MOMENT SUM RULES OF THE MULTIPHONON LINESHAPE
Comments on a hole trap in a gate oxide

The result. A trap captures a hole, and one vibrational mode of energy ħω takes up the energy released. For linear coupling with Huang–Rhys factor S, the normalised lineshape in released energy has at any temperature T > 0

  mean                   S ħω = E_R
  variance               σ² = S (ħω)² coth(ħω/2kT)
  third central moment   μ₃ = S (ħω)³

The question. One condition of the trap is changed and the others are held. In which direction, and by how much, do these three moments respond?

The model trap. It stands for a hole trap in SiO₂ with E_R = 2 eV at 300 K. The mode energy is assumed to be ħω = 50 meV, so S = 40. The rules then give σ² = 0.134 eV², σ = 0.366 eV and μ₃ = 0.00500 eV³. These numbers, and all that follow, belong to the model.

[1] On "released energy"

Let H be the vibrational Hamiltonian before capture and H′ the one after it, each with its potential minimum set to zero. Their eigenvalues are ε_n and ε′_m. With thermal weights w_n the lineshape is

  L(E) = Σ_n w_n Σ_m |⟨m′|n⟩|² δ(E − ε′_m + ε_n).

Positive E is energy given to the vibrations. In the golden rule with an electronic matrix element independent of the coordinate, the capture rate is proportional to L(ΔE), where ΔE is the electronic energy released between the two relaxed configurations. The moments describe the whole function L; a given trap level reads L at one point, ΔE.

[2] On "linear coupling"

The mode has mass m and the same frequency ω in both charge states, and capture moves its minimum from x = 0 to x = d:

  H  = p²/2m + ½mω²x²
  H′ = p²/2m + ½mω²(x − d)² = H + E_R + u,
  E_R = ½mω²d²,   u = −mω²d x.

The difference H′ − H is linear in x, which gives the coupling its name. Since S = E_R/ħω, a change of ω at fixed E_R changes S as well. The rules are therefore easier to use without S:

  mean = E_R,   σ² = E_R ħω coth(ħω/2kT),   μ₃ = E_R (ħω)².

[3] On the step from the lineshape to operator averages

Put K = H′ − E_R = H + u. Expanding (ε′_m − E_R − ε_n)^k and summing over the complete set m′ puts every K to the left of every H. With ⟨…⟩ for the thermal average over the initial state, the first three moments about E_R are

  ⟨K − H⟩ = ⟨u⟩,
  ⟨K² − 2KH + H²⟩ = ⟨u²⟩,
  ⟨K³ − 3K²H + 3KH² − H³⟩ = ⟨u³⟩ + ½⟨[u,[H,u]]⟩.

The right-hand sides follow because the thermal state commutes with H, so that ⟨AH⟩ = ⟨HA⟩ for any product A of these operators. In the third line the terms left over are ⟨u³⟩ + ⟨uHu⟩ − ⟨Hu²⟩, and the last two form half the double commutator. Replacing the third moment by ⟨(H′ − H − E_R)³⟩ = ⟨u³⟩ would lose that commutator.

[4] On where temperature enters

The thermal state is even in x, so ⟨u⟩ = 0 and ⟨u³⟩ = 0. The first equality places the mean at E_R.

By the virial theorem half the oscillator energy is potential, so ½mω²⟨x²⟩ = ¼ħω coth(ħω/2kT). Hence

  ⟨u²⟩ = m²ω⁴d²⟨x²⟩ = E_R ħω coth(ħω/2kT).

For the third moment, [H,u] = iħω²d p, and then

  ½[u,[H,u]] = ½mω²d² (ħω)² = E_R (ħω)².

This is a number, not an operator, so its thermal average is the same at every temperature. The variance measures the spread of the initial coordinate, which heat increases. The third moment comes entirely from the failure of u and H to commute.

[5] A tool for predicting signs

Write y = ħω/2kT and f(y) = y coth y. The variance becomes

  σ² = 2 E_R kT f(y).

For y > 0 the derivatives are

  f′ = (sinh 2y − 2y)/(2 sinh²y) > 0,
  f″ = 2(y coth y − 1)/sinh²y > 0.

So f rises and is convex, while f/y = coth y falls. If y grows by a factor s > 1, f therefore grows by a factor between 1 and s. For the model trap y = 0.967.

[6] First change: the oxide is heated from 300 K to 400 K

Reasoning. E_R and ħω are held, so the mean and μ₃ stay. The variance rises because coth y rises when y falls. It rises by less than the ratio of the temperatures, because σ²/T is proportional to f(y), which falls.

Calculation. The temperature ratio is 1.33, and the variance grows by the factor 1.21. The width σ goes from 0.366 eV to 0.402 eV. The line broadens about a fixed mean.

[7] Second change: the mode becomes four times heavier

The spring constant mω² and the displacement d are held.

Reasoning. E_R = ½mω²d² contains the mass through the spring constant alone, so the mean stays. The frequency halves. Then μ₃, which goes as ω² at fixed E_R, falls to one quarter. The variance falls too, but to more than one half, by the bounds on f.

Calculation. The mode energy is now 25 meV and S has risen to 80. The variance is multiplied by 0.832 and μ₃ by 0.250. Holding S fixed instead would have halved the mean, a wrong prediction for a change of mass.

[8] Third change: the displacement d grows by the factor 1.1

The spring constant, the mass and the temperature are held.

Reasoning. E_R grows as d², and each of the three moments is proportional to E_R at fixed ω and T. All three rise by the same factor. The width rises as its square root, that is, in proportion to d.

Calculation. The common factor is 1.21. The mean moves to 2.42 eV and the width to 0.402 eV.

[9] Fourth change: the spring stiffens by the factor 1.44 in both charge states

The mass and the displacement are held.

Reasoning. Two quantities now move together: with g for the stiffening factor, E_R grows by g and ω by √g. The mean therefore grows by g and μ₃ by g². The variance grows by g times the growth of f, hence by a factor between g and g^(3/2).

Calculation. E_R becomes 2.88 eV and ħω becomes 60 meV. The variance grows by 1.57, between the bounds 1.44 and 1.73, and μ₃ grows by 2.07.

[10] Fifth change: one mode is replaced by two

Each of the two independent modes takes half of E_R. Their energies are assumed to be 25 meV and 75 meV, whose average is the former ħω.

Reasoning. The released energies of independent modes add. In the square and the cube of the summed deviations, every cross term contains the average deviation of one mode, which is zero. Mean, variance and third central moment therefore add over the modes. The mean stays at E_R. The variance now contains the average of f over two values of y, and μ₃ the average of (ħω)². Both functions are convex, so both moments rise.

Calculation. The variance grows by the factor 1.04 and μ₃ by the factor 1.25. The mean and the temperature together do not fix the width: the distribution of E_R over frequencies enters as well.

[11] Sixth change: the gate bias is changed

The oxide field changes by 0.1 V/nm, directed from the channel towards the trap, which lies at an assumed depth of 1 nm. The channel potential, the spring constant, the mass and d are held.

Reasoning. The field lowers the energy of the trapped hole by a constant, so ΔE rises. Neither u nor H changes, so all three moments stay. If ΔE starts below E_R by more than the shift, the point at which L is read moves towards the mean.

Calculation. The shift is the elementary charge times field change times depth, 0.100 eV. This is 0.273 of the width σ at 300 K. Heating changes the curve; bias changes the point at which it is read.

[12] On "asymmetry"

The statement that μ₃ is independent of temperature does not carry over to the shape. The dimensionless skewness is

  γ = μ₃/σ³,

and it equals 0.102 for the unchanged trap. Each change multiplies γ by the factor for μ₃ divided by the 3/2 power of the factor for σ²:

  heating              0.756
  heavier mode         0.329
  larger displacement  0.909
  stiffer spring       1.05
  two modes            1.18
  gate bias            1

Heating makes the line more symmetric by widening it at constant μ₃. A larger displacement does so although μ₃ itself rises.

The stiffer spring shows where reasoning from bounds stops. The limits on the variance in [9] place its skewness factor between g^(−1/4) and g^(1/2), an interval that contains 1. The sign needs the value of y, and for the model trap the calculation gives an increase.

At what temperature does the effect of a stiffer spring on the skewness change sign? The plot shows the factor multiplying γ against temperature for g = 1.44, with the mass, the displacement and the initial mode energy of 50 meV held. The factor rises from near its lower bound in the cold towards its upper bound in the heat, and it passes 1 at 224 K, below the 300 K of the model trap.

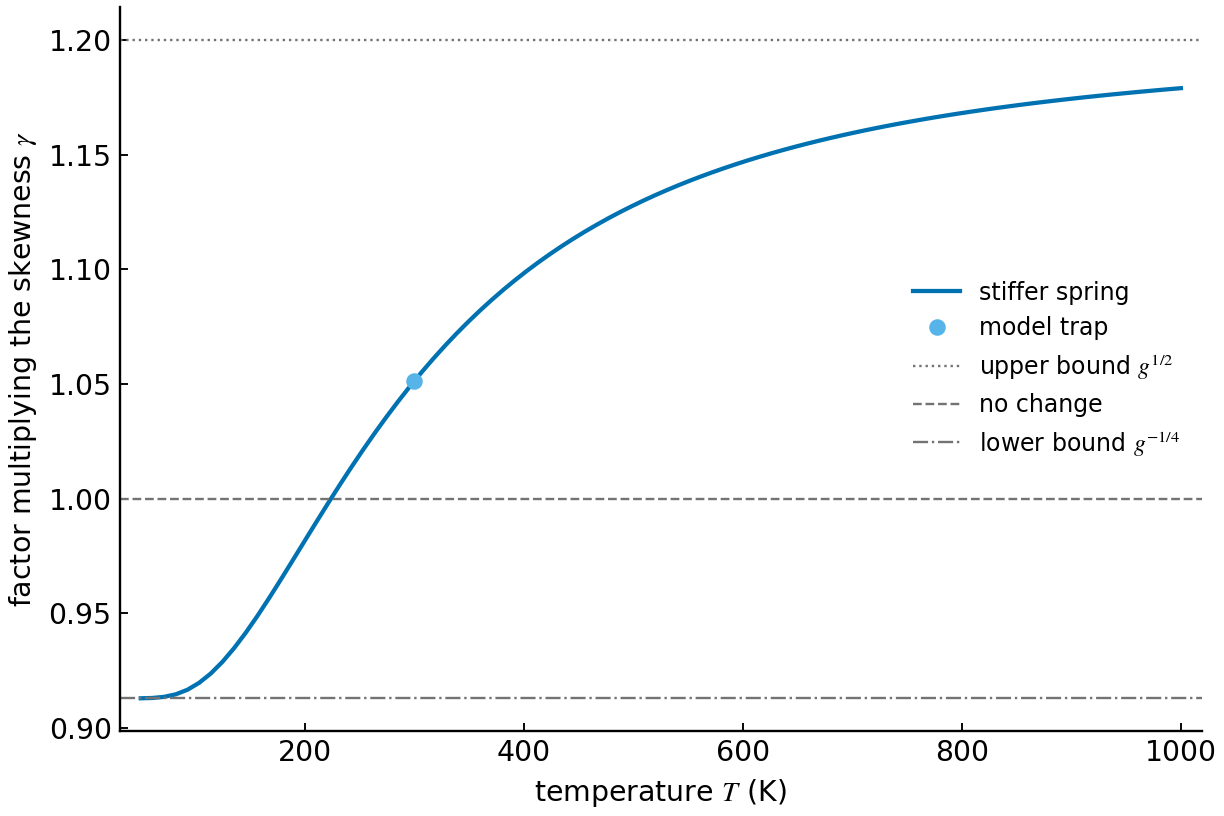

